\section*{Coherent one-phonon scattering of neutrons and X-rays}

\textbf{Problem.} Derive the coherent one-phonon cross-section of a harmonic crystal for neutrons and its counterpart for X-rays. Find for each probe the condition for observing sound near zero wave-vector transfer. Evaluate the X-ray result for the $E_{2g}$ mode of MgB$_2$.

\subsection*{1. Premises and conventions}

SI units are used, $c_0$ is the speed of light and $e_0$ the elementary charge. The probe arrives with wave vector $\mathbf k$ and energy $E$ and leaves with $\mathbf k'$ and $E'$ into the solid angle $d\Omega$, at the scattering angle $\Theta$. The transfers to the crystal are
\begin{equation}
\mathbf Q=\mathbf k-\mathbf k',\qquad \hbar\omega=E-E',
\end{equation}
so that $\omega>0$ means an energy loss of the probe. The results hold under the following premises.

\begin{enumerate}
\item[P1.] Scattering is treated in the first Born approximation, by Fermi's golden rule: the probe is scattered once and the beam is not attenuated.
\item[P2.] The crystal is harmonic and stable, has force constants of finite range, and is in equilibrium at temperature $T$. It has $N\gg1$ primitive cells of volume $v_0$, with periodic boundary conditions. Atom $d$ of the cell at $\mathbf l$ has mass $M_d$ and position $\mathbf R_{ld}=\mathbf l+\mathbf d+\mathbf u_{ld}$, where $\mathbf u_{ld}$ is its displacement. Reciprocal lattice vectors $\boldsymbol\tau$ obey $e^{i\boldsymbol\tau\cdot\mathbf l}=1$.
\item[P3.] A nonrelativistic neutron of mass $m_n$ interacts with the nuclei through the Fermi pseudopotential $(2\pi\hbar^2/m_n)\sum_{ld}b_{ld}\,\delta(\mathbf r-\mathbf R_{ld})$. The scattering lengths $b_{ld}$ are real random variables, independent of one another and of the motion, with means $b_d$. Magnetic scattering is excluded.
\item[P4.] A photon interacts with the electrons, at positions $\mathbf r_i$, through $(e_0^2/2m_e)\sum_i\mathbf A^2(\mathbf r_i)$; the terms linear in the vector potential $\mathbf A$ are omitted. The electrons remain in their adiabatic ground state, whose number density is a sum of spherical clouds $\rho_d$ moving rigidly with the nuclei.
\end{enumerate}

\subsection*{2. The neutron cross-section as a correlation function}

Normalise the plane waves in a volume $V$. Integration over the neutron coordinate gives, between crystal states $\lambda$ and $\lambda'$, the matrix element
\begin{equation}\label{eq:G}
\frac{2\pi\hbar^2}{m_nV}\langle\lambda'|G|\lambda\rangle,\qquad G=\sum_{ld}b_{ld}\,e^{i\mathbf Q\cdot\mathbf R_{ld}}.
\end{equation}
The number of final neutron states per unit solid angle and energy is $Vm_nk'/[(2\pi)^3\hbar^2]$, and the incident flux is $\hbar k/(m_nV)$. The golden-rule rate divided by the flux therefore carries the factor
\begin{equation}
\frac{2\pi}{\hbar}\left(\frac{2\pi\hbar^2}{m_nV}\right)^2\frac{Vm_nk'}{(2\pi)^3\hbar^2}\,\frac{m_nV}{\hbar k}=\frac{k'}{k}.
\end{equation}
Summing over final states and averaging over initial states with Boltzmann weights $p_\lambda$,
\begin{equation}\label{eq:golden}
\frac{d^2\sigma}{d\Omega\,dE'}=\frac{k'}{k}\sum_{\lambda\lambda'}p_\lambda|\langle\lambda'|G|\lambda\rangle|^2\,\delta(E_{\lambda'}-E_\lambda-\hbar\omega).
\end{equation}
Write the delta function as $(2\pi\hbar)^{-1}\int dt\,e^{i(E_{\lambda'}-E_\lambda)t/\hbar}e^{-i\omega t}$. The first exponential turns $G$ into the Heisenberg operator $G(t)$, and completeness removes the sum over $\lambda'$:
\begin{equation}\label{eq:corr}
\frac{d^2\sigma}{d\Omega\,dE'}=\frac{k'}{k}\,\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}dt\,e^{-i\omega t}\langle G^\dagger(0)G(t)\rangle,
\end{equation}
where the brackets denote the thermal average.

By P3 the mean of $b_{ld}b_{l'd'}$ is $b_db_{d'}$, plus the variance of $b_{ld}$ when the two sites coincide. The variance term contains no interference between different atoms and defines the incoherent scattering. The product of the means defines the coherent part,
\begin{equation}\label{eq:coh}
\langle G^\dagger(0)G(t)\rangle_{\rm coh}=\sum_{ld,l'd'}b_db_{d'}\,e^{i\mathbf Q\cdot(\mathbf l'+\mathbf d'-\mathbf l-\mathbf d)}\langle e^Xe^Y\rangle,
\end{equation}
with $X=-i\mathbf Q\cdot\mathbf u_{ld}(0)$ and $Y=i\mathbf Q\cdot\mathbf u_{l'd'}(t)$.

\subsection*{3. Normal modes}

With force-constant matrices $\Phi$, define the dynamical matrix and its eigenvectors by
\begin{equation}
D_{dd'}(\mathbf q)=\sum_l\frac{\Phi(0d,ld')\,e^{i\mathbf q\cdot\mathbf l}}{\sqrt{M_dM_{d'}}},\qquad \sum_{d'}D_{dd'}\mathbf e_{d's}=\omega_s^2\,\mathbf e_{ds},
\end{equation}
normalised to $\sum_d|\mathbf e_{ds}|^2=1$. The label $s=(\mathbf q,\nu)$ combines one of the $N$ wave vectors of the Brillouin zone with a branch $\nu$; the three uniform translations are omitted. Since $\Phi$ is real, $D(-\mathbf q)=D(\mathbf q)^*$. The frequencies at $\pm\mathbf q$ are thus equal, and we choose the eigenvectors at $\pm\mathbf q$ as complex conjugates. The quantised displacement is
\begin{equation}\label{eq:u}
\mathbf u_{ld}(t)=\sum_s\sqrt{\frac{\hbar}{2NM_d\omega_s}}\left[\mathbf e_{ds}\,e^{i(\mathbf q\cdot\mathbf l-\omega_st)}\,\hat a_s+\text{h.c.}\right],
\end{equation}
with $[\hat a_s,\hat a_{s'}^\dagger]=\delta_{ss'}$. In equilibrium
\begin{equation}\label{eq:n}
\langle\hat a_s^\dagger\hat a_s\rangle=n_s=\frac{1}{e^{\hbar\omega_s/k_BT}-1},\qquad \langle\hat a_s\hat a_s^\dagger\rangle=n_s+1.
\end{equation}
All other averages of two such operators vanish, because those products change the occupation numbers.

\subsection*{4. The thermal average}

Both $X$ and $Y$ are linear in the $\hat a_s$ and $\hat a_s^\dagger$, so $[X,Y]$ is a number and the Baker--Hausdorff formula gives $e^Xe^Y=e^{X+Y}e^{[X,Y]/2}$. Bloch's identity, $\langle e^Z\rangle=e^{\langle Z^2\rangle/2}$, holds for any such linear operator in a harmonic system in equilibrium. Apply it to $Z=X+Y$. The cross terms $\frac12\langle XY+YX\rangle$ and $\frac12[X,Y]$ add up to $\langle XY\rangle$, so
\begin{equation}\label{eq:bloch}
\langle e^Xe^Y\rangle=e^{-W_d}e^{-W_{d'}}e^{C},\qquad C=\langle XY\rangle.
\end{equation}
From \eqref{eq:u} and \eqref{eq:n}, the Debye--Waller exponent is
\begin{equation}
W_d=\tfrac12\langle(\mathbf Q\cdot\mathbf u_{ld})^2\rangle=\frac{\hbar}{4NM_d}\sum_s\frac{|\mathbf Q\cdot\mathbf e_{ds}|^2}{\omega_s}(2n_s+1),
\end{equation}
and the displacement correlation is
\begin{equation}\label{eq:C}
\begin{split}
C={}&\sum_s\frac{\hbar}{2N\omega_s\sqrt{M_dM_{d'}}}\Big[(n_s+1)(\mathbf Q\cdot\mathbf e_{ds})(\mathbf Q\cdot\mathbf e_{d's}^*)\,e^{-i\mathbf q\cdot(\mathbf l'-\mathbf l)+i\omega_st}\\
&+n_s(\mathbf Q\cdot\mathbf e_{ds}^*)(\mathbf Q\cdot\mathbf e_{d's})\,e^{i\mathbf q\cdot(\mathbf l'-\mathbf l)-i\omega_st}\Big].
\end{split}
\end{equation}

Expand $e^C=1+C+C^2/2+\dots$, keeping the factors $e^{-W_d}$ unexpanded. The first term is independent of time and gives elastic scattering, proportional to $\delta(\omega)$. The term in $C^j$ contains $j$ factors $e^{\pm i\omega_st}$ and describes $j$ phonons created or destroyed. The one-phonon cross-section is by definition the contribution of the term linear in $C$.

\subsection*{5. The one-phonon term}

Insert the first line of \eqref{eq:C} into \eqref{eq:bloch}, \eqref{eq:coh} and \eqref{eq:corr}. For each mode the expression separates into three factors.

\emph{Time integral.}
\begin{equation}
\frac{1}{2\pi\hbar}\int dt\,e^{-i(\omega-\omega_s)t}=\frac{1}{\hbar}\,\delta(\omega-\omega_s).
\end{equation}

\emph{Sum over cells.} With $\boldsymbol\kappa=\mathbf Q-\mathbf q$, the sum over $\mathbf l$ and $\mathbf l'$ is $|\sum_le^{i\boldsymbol\kappa\cdot\mathbf l}|^2$. This function has the period of the reciprocal lattice and concentrates at $\boldsymbol\kappa=\boldsymbol\tau$ as the crystal grows. In its integral over one zone the terms with $\mathbf l\ne\mathbf l'$ vanish, and each of the $N$ others gives the zone volume $(2\pi)^3/v_0$. For large $N$, therefore,
\begin{equation}
\sum_{ll'}e^{i(\mathbf Q-\mathbf q)\cdot(\mathbf l'-\mathbf l)}=N\frac{(2\pi)^3}{v_0}\sum_{\boldsymbol\tau}\delta(\mathbf Q-\mathbf q-\boldsymbol\tau).
\end{equation}

\emph{Sum over the basis.} The sum over $d'$ is the one-phonon structure factor
\begin{equation}\label{eq:F}
F_s(\mathbf Q)=\sum_d\frac{b_d}{\sqrt{M_d}}\,e^{-W_d}\,e^{i\mathbf Q\cdot\mathbf d}\,(\mathbf Q\cdot\mathbf e_{ds}^*),
\end{equation}
and the sum over $d$ is its complex conjugate. The conjugated eigenvector appears because it multiplies $\hat a_s^\dagger$ in \eqref{eq:u}.

Multiply the three factors by the remaining coefficient $\hbar(n_s+1)/(2N\omega_s)$. Both $\hbar$ and $N$ cancel, and the cross-section for creating one phonon is
\begin{equation}\label{eq:main}
\boxed{\left(\frac{d^2\sigma}{d\Omega\,dE'}\right)_{+1}=\frac{k'}{k}\frac{(2\pi)^3}{2v_0}\sum_{s,\boldsymbol\tau}\frac{|F_s|^2}{\omega_s}(n_s+1)\,\delta(\omega-\omega_s)\,\delta(\mathbf Q-\mathbf q-\boldsymbol\tau).}
\end{equation}
The delta functions express conservation of energy and of crystal momentum.

The second line of \eqref{eq:C} gives in the same way $n_s\,\delta(\omega+\omega_s)\,\delta(\mathbf Q+\mathbf q-\boldsymbol\tau)$, with $\mathbf e_{ds}$ in place of $\mathbf e_{ds}^*$. Renaming $\mathbf q$ as $-\mathbf q$ conjugates the eigenvector and restores \eqref{eq:F}. The cross-section for destroying one phonon is thus \eqref{eq:main} with $(n_s+1)\,\delta(\omega-\omega_s)$ replaced by $n_s\,\delta(\omega+\omega_s)$, the destroyed phonon having wave vector $-\mathbf q$.

\subsection*{6. Line strengths}

Replace $\sum_{\mathbf q}$ by $Nv_0(2\pi)^{-3}\int d^3q$. The momentum delta function selects the $\mathbf q=\mathbf Q-\boldsymbol\tau$ that lies in the first zone. With $\delta(\omega)=\hbar\,\delta(\hbar\omega)$, the two processes together give
\begin{equation}
\frac1N\left(\frac{d^2\sigma}{d\Omega\,dE'}\right)_{\pm1}=\frac{k'}{k}\sum_\nu\left[S_\nu^+\delta(\hbar\omega-\hbar\omega_\nu)+S_\nu^-\delta(\hbar\omega+\hbar\omega_\nu)\right],
\end{equation}
where
\begin{equation}\label{eq:S}
S_\nu^+=\frac{\hbar|F_\nu|^2}{2\omega_\nu}(n_\nu+1),\qquad S_\nu^-=\frac{\hbar|F_\nu|^2}{2\omega_\nu}\,n_\nu.
\end{equation}
Apart from the factor $k'/k$, these strengths are the areas of the lines in an energy scan at fixed $\mathbf Q$, per cell and per unit solid angle. By \eqref{eq:n} they obey detailed balance,
\begin{equation}\label{eq:db}
S_\nu^-/S_\nu^+=e^{-\hbar\omega_\nu/k_BT}.
\end{equation}
The eigenvectors of the Hermitian matrix $D(\mathbf q)$ form a complete orthonormal set, so the terms with $d\ne d'$ drop out of the sum over branches:
\begin{equation}\label{eq:sum}
\sum_\nu|F_\nu|^2=Q^2\sum_d\frac{b_d^2\,e^{-2W_d}}{M_d}.
\end{equation}

\subsection*{7. The X-ray counterpart}

A photon mode with real unit polarisation vector $\boldsymbol\eta$ and annihilation operator $\hat c$ contributes
\begin{equation}
\sqrt{\frac{\hbar}{2\varepsilon_0Vc_0k}}\;\boldsymbol\eta\left(\hat c\,e^{i\mathbf k\cdot\mathbf r}+\hat c^\dagger e^{-i\mathbf k\cdot\mathbf r}\right)
\end{equation}
to $\mathbf A$. The product that destroys the incident photon and creates the scattered one occurs twice in $\mathbf A^2$, so P4 gives the matrix element
\begin{equation}
\frac{e_0^2\hbar\,(\boldsymbol\eta\cdot\boldsymbol\eta')}{2\varepsilon_0m_eVc_0\sqrt{kk'}}\,\langle\lambda'|\sum_ie^{i\mathbf Q\cdot\mathbf r_i}|\lambda\rangle.
\end{equation}
The density of final states of one polarisation is $Vk'^2/[(2\pi)^3\hbar c_0]$ and the flux is $c_0/V$. The golden-rule factor becomes
\begin{equation}
\frac{2\pi}{\hbar}\,\frac{e_0^4\hbar^2}{4\varepsilon_0^2m_e^2V^2c_0^2kk'}\,\frac{Vk'^2}{(2\pi)^3\hbar c_0}\,\frac{V}{c_0}=r_e^2\,\frac{k'}{k},\qquad r_e=\frac{e_0^2}{4\pi\varepsilon_0m_ec_0^2}.
\end{equation}
Let the final polarisation be undetected. Its two directions and $\mathbf k'/k'$ form an orthonormal basis, whence
\begin{equation}
P=\sum_{\boldsymbol\eta'}(\boldsymbol\eta\cdot\boldsymbol\eta')^2=1-(\boldsymbol\eta\cdot\mathbf k'/k')^2.
\end{equation}
Thus $P=1$ for incident polarisation normal to the scattering plane, and $P=\cos^2\Theta$ for polarisation in that plane.

By P4, averaging over the electronic ground state at fixed nuclear positions turns the electron sum into
\begin{equation}
\sum_{ld}f_d(Q)\,e^{i\mathbf Q\cdot\mathbf R_{ld}},\qquad f_d(Q)=\int d^3r\,\rho_d(r)\,e^{i\mathbf Q\cdot\mathbf r},
\end{equation}
where the form factor $f_d$ is real because the cloud is spherical. This is the operator $G$ of \eqref{eq:G} with $f_d$ in place of $b_{ld}$. The steps from \eqref{eq:golden} to \eqref{eq:sum} use no further property of the probe, so they hold with $b_d\to r_e\sqrt P\,f_d(Q)$:
\begin{equation}\label{eq:xray}
\boxed{\left(\frac{d^2\sigma}{d\Omega\,dE'}\right)^{X}_{+1}=r_e^2P\,\frac{k'}{k}\frac{(2\pi)^3}{2v_0}\sum_{s,\boldsymbol\tau}\frac{|F_s^X|^2}{\omega_s}(n_s+1)\,\delta(\omega-\omega_s)\,\delta(\mathbf Q-\mathbf q-\boldsymbol\tau),}
\end{equation}
\begin{equation}\label{eq:FX}
F_s^X=\sum_d\frac{f_d(Q)}{\sqrt{M_d}}\,e^{-W_d}\,e^{i\mathbf Q\cdot\mathbf d}\,(\mathbf Q\cdot\mathbf e_{ds}^*).
\end{equation}
Since $E=\hbar c_0k$,
\begin{equation}\label{eq:geom}
\frac{k'}{k}=1-\frac{\hbar\omega}{E},\qquad Q^2=(k-k')^2+4kk'\sin^2\frac\Theta2.
\end{equation}
For $|\hbar\omega|\ll E\sin(\Theta/2)$ these reduce to $k'=k$ and $Q=2k\sin(\Theta/2)$.

\subsection*{8. Kinematics of sound near $Q=0$}

Take $\boldsymbol\tau=0$ and an acoustic branch of speed $v_{\rm ac}$ along $\mathbf Q$. Then $\omega=\pm v_{\rm ac}Q$, with the upper sign for creation.

For a neutron of incident speed $v_n=\hbar k/m_n$, let $\chi$ be the angle between $\mathbf k$ and $\mathbf Q$. Inserting $k'^2=k^2+Q^2-2kQ\cos\chi$ into $\omega=\hbar(k^2-k'^2)/2m_n$ gives
\begin{equation}\label{eq:kin}
\omega=v_nQ\cos\chi-\frac{\hbar Q^2}{2m_n}.
\end{equation}
A solution with $|\cos\chi|\le1$ exists if and only if
\begin{equation}\label{eq:limit}
v_n\ge\left|v_{\rm ac}\pm\frac{\hbar Q}{2m_n}\right|.
\end{equation}
As $Q\to0$, both processes require that the sound be no faster than the neutron. Near a point $\boldsymbol\tau\ne0$, the acoustic frequency tends to zero while $Q$ tends to $\tau$, and \eqref{eq:kin} can be solved for $\tau<2k$ whatever the sound speed.

For a photon, $|k-k'|=v_{\rm ac}Q/c_0$. The three wave vectors close to a triangle if $|k-k'|\le Q\le k+k'$. The second inequality holds as $Q\to0$, and the first reads
\begin{equation}\label{eq:photon}
v_{\rm ac}\le c_0.
\end{equation}
The speed of light takes the place of the neutron speed, and the restriction \eqref{eq:limit} is removed.

\subsection*{9. Illustration: the $E_{2g}$ mode of MgB$_2$}

MgB$_2$ has the AlB$_2$ structure, with the compiled lattice constants $a=3.0834$~\AA{} and $c=3.5213$~\AA{} (Loa 2002). Take basal vectors $\mathbf a_1,\mathbf a_2$ at an angle $2\pi/3$ and $\mathbf a_3$ along the $c$ axis. In fractional coordinates Mg lies at the origin and the boron atoms at $\mathbf d_1=(\frac13,\frac23,\frac12)$ and $\mathbf d_2=(\frac23,\frac13,\frac12)$.

\emph{Eigenvectors.} The matrix $D(0)$ commutes with the symmetry operations of the crystal. Inversion at the origin exchanges the boron sublattices and reverses all displacements, so in an even pattern Mg is at rest and the boron atoms move oppositely. The basal mirror plane separates motion along $c$ from motion in the plane. On the two in-plane patterns $D(0)$ is a real symmetric matrix commuting with the threefold rotation, hence a multiple of the identity. These patterns form the degenerate $E_{2g}$ pair, of frequency $\omega_0$:
\begin{equation}
\mathbf e_{\rm Mg}=0,\qquad \mathbf e_1=-\mathbf e_2=\boldsymbol\xi/\sqrt2,
\end{equation}
where $\boldsymbol\xi$ is either of two orthogonal unit vectors in the plane.

\emph{Structure factor.} By P2, $D(\mathbf q)$ is continuous. Assuming that no other branch has the frequency $\omega_0$ at $\mathbf q=0$, the summed strength of the pair tends to its zone-centre value as $\mathbf Q\to\boldsymbol\tau=(h_1h_2h_3)$. There
\begin{equation}
e^{i\boldsymbol\tau\cdot\mathbf d_1}-e^{i\boldsymbol\tau\cdot\mathbf d_2}=2i(-1)^{h_3}\sin\varphi,\qquad \varphi=\frac{2\pi}{3}(h_1-h_2).
\end{equation}
The boron sites share $f_B$ and, by inversion, $W_B$. Summing \eqref{eq:FX} in squared modulus over the two directions $\boldsymbol\xi$ gives
\begin{equation}
\sum_{E_{2g}}|F^X|^2=\frac{2f_B^2e^{-2W_B}}{M_B}\,Q_\parallel^2\sin^2\varphi,\qquad Q_\parallel^2=\frac{16\pi^2}{3a^2}(h_1^2+h_1h_2+h_2^2),
\end{equation}
where $Q_\parallel$ is the basal component of $\mathbf Q$. The pair is extinct when $h_1-h_2$ is a multiple of 3, as at $(110)$. Otherwise $\sin^2\varphi=\frac34$, and for $\mathbf Q$ in the basal plane the pair carries three quarters of the boron term in the sum rule \eqref{eq:sum}. Equation \eqref{eq:S} then gives
\begin{equation}\label{eq:final}
S^+=\frac32\,r_e^2Pf_B^2\,e^{-2W_B}\,\frac{E_R}{\hbar\omega_0}\,(n_0+1),\qquad E_R=\frac{\hbar^2Q_\parallel^2}{2M_B}.
\end{equation}

\emph{Numbers.} Take the point $(200)$, photons of $E=20$~keV polarised in the scattering plane, $T=300$~K and $M_B=10.81$~amu. Assume a phonon energy $\hbar\omega_0=70$~meV, a form factor $f_B=1.8$ at this $Q$, and an isotropic mean-square boron displacement $U=0.005$~\AA$^2$ per Cartesian direction, so that $2W_B=Q^2U$. The strengths below belong to the model with these three assumed parameters.

The wave numbers are $Q=4.71$~\AA$^{-1}$ and $k=10.14$~\AA$^{-1}$. By \eqref{eq:geom}, $1-k'/k=3.5 \times 10^{-6}$, and we put $k'=k$. Then $\Theta=26.8^\circ$ and $P=0.796$. The other factors are $e^{-2W_B}=0.895$, $E_R=4.28$~meV and $n_0=0.0715$. With $r_e=2.82 \times 10^{-15}$~m, equation \eqref{eq:final} yields
\begin{equation}
S^+=0.227\,r_e^2=1.80 \times 10^{-30}\ \text{m}^2
\end{equation}
per cell and steradian. By \eqref{eq:db}, the line on the energy-gain side has $0.0667$ times this strength.

For the acoustic branch of the same crystal, take as a model an isotropic elastic medium with the compiled bulk modulus $B=151$~GPa (Vogt 2001) and any shear modulus $\mu\ge0$. With $M_{\rm Mg}=24.305$~amu and $v_0=\frac{\sqrt3}{2}a^2c=29.0$~\AA$^3$, its density is $\varrho=(M_{\rm Mg}+2M_B)/v_0=2.63$~g/cm$^3$. Its longitudinal sound speed obeys
\begin{equation}
v_{\rm ac}=\sqrt{\frac{B+4\mu/3}{\varrho}}\ge\sqrt{\frac B\varrho}=7.58\ \text{km/s}.
\end{equation}
By \eqref{eq:limit}, a neutron needs an incident energy above $m_nB/2\varrho=300$~meV to create this sound wave near $Q=0$, whereas the photon condition \eqref{eq:photon} does not involve the incident energy.

The plot below shows the sound line $\hbar v_{\rm ac}Q$ for $\mu=0$, where $v_{\rm ac}=7.58$~km/s, and the largest energy loss that \eqref{eq:kin} allows a neutron (at $\chi=0$) for three incident energies around the threshold $E_c=m_nB/2\varrho=300$~meV. A phonon can be created only where the sound line lies on or below the neutron curve, which holds over the whole range shown for $E=2E_c$ and at no $Q>0$ for $E=E_c/3$. For $E=E_c$ the two are tangent at $Q=0$, and the recoil term $\hbar^2Q^2/2m_n$ bends the neutron curve just below the sound line.

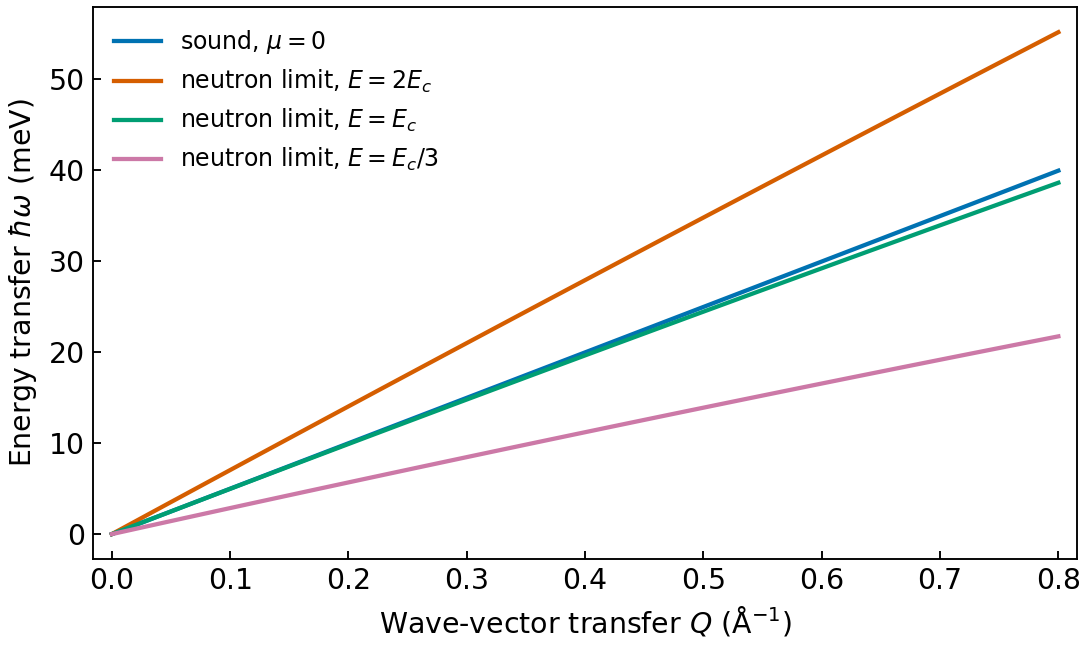

